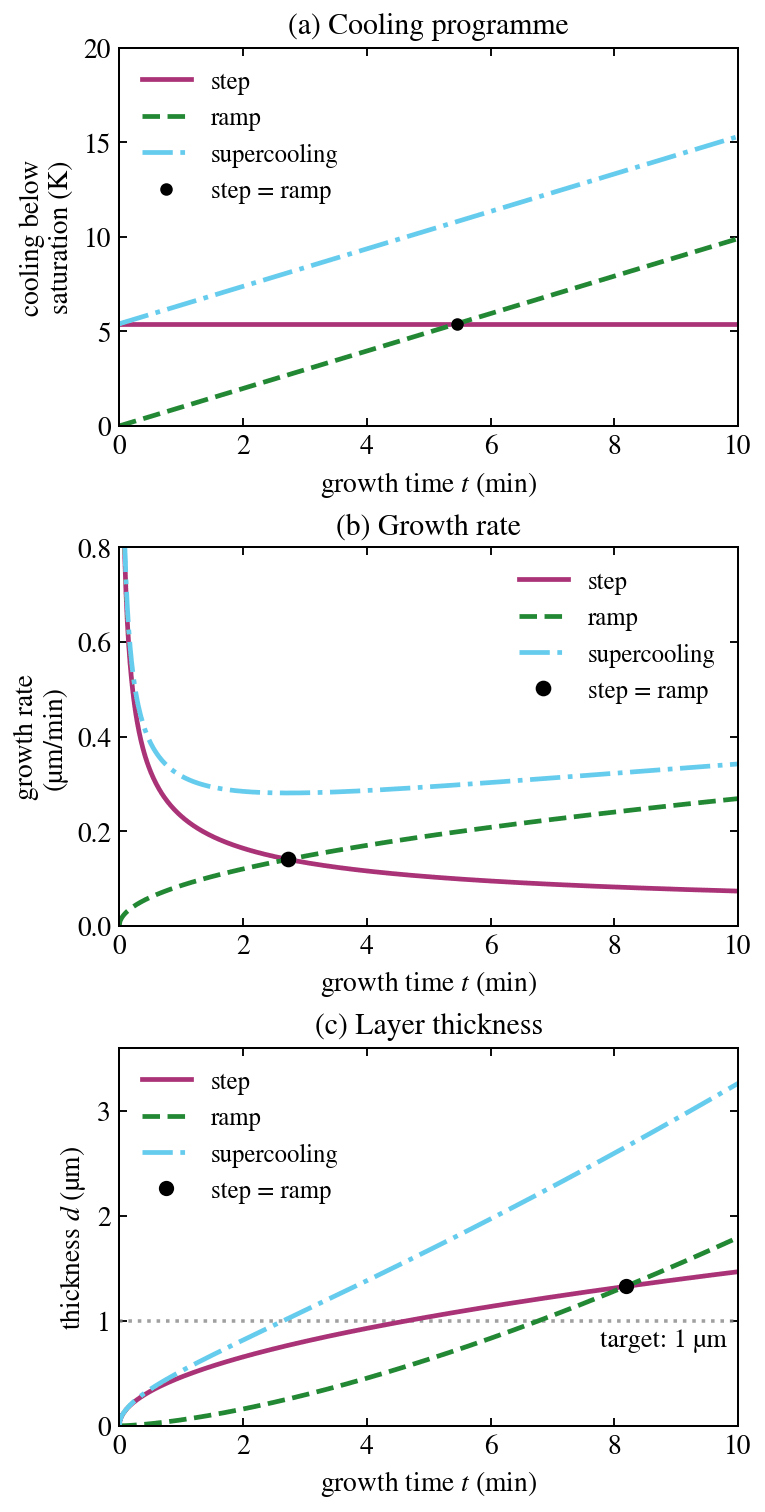

The curves are a model calculation for a GaAs-like layer growing from a solution saturated at 961 K. Diffusion through a deep melt sets the growth rate, and no crystals form within the melt itself.

**1. You need 1 µm in the shortest time. Which programme do you choose?**

Follow the dotted line in panel (c) from the left. The first curve it meets is the light blue one, so choose supercooling: an initial temperature step with a ramp running on top of it. Its crossing gives the growth time to set. The step alone comes next, and the ramp alone is last.

**2. Now the thickness must be reproducible, but the moment at which you remove the melt is uncertain by 0.1 min. Which programme suits a 1 µm layer?**

The thickness error is the growth rate at the moment of removal times the timing error. Take each curve's crossing time from panel (c) and read the same curve at that time in panel (b). The rates are about 0.11 µm/min for the step, 0.22 for the ramp and 0.28 for supercooling, so the errors are about 0.011, 0.022 and 0.028 µm. Choose the step: its growth has already slowed when the target is reached. The fastest programme is the least forgiving here.

**3. You want the growth rate as steady as possible around a chosen time $t^*$. How must the initial step $\Delta T$ and the ramp rate $c$ be matched?**

In panel (b), the light blue minimum lies directly above the black dot, at twice its height. The step contribution varies as $\Delta T/\sqrt{t}$ and the ramp contribution as $2c\sqrt{t}$, with the same prefactor. Their slopes are $-1/(2t)$ and $+1/(2t)$ times their respective rates, so the slopes cancel exactly where the rates are equal:

$$t^*=\frac{\Delta T}{2c}$$

Compare the dot in panel (a), where the ramp has cooled the melt by as much as the step did. That happens at $\Delta T/c$, twice as late. The steadiest growth therefore comes when the ramp has supplied only half as much cooling as the step.

**4. Move the steadiest growth to 5 min. Would you enlarge the step or slow the ramp, if the melt may nucleate crystals when cooled too far?**

Both work, since only the ratio $\Delta T/c$ fixes the time.

- **Larger step:** keeping the ramp near 1 K/min requires $\Delta T\approx10$ K. The green curve in (b) stays valid, and doubling its value at 5 min gives a minimum rate of about 0.38 µm/min.
- **Slower ramp:** keeping the 5.4 K step requires $c=5.4/(2\times5)=0.54$ K/min. Now the magenta curve stays valid, and doubling it gives about 0.21 µm/min.

Choose the slower ramp. It avoids the deeper initial supercooling, at the price of a little under half the growth rate.

Cost: the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
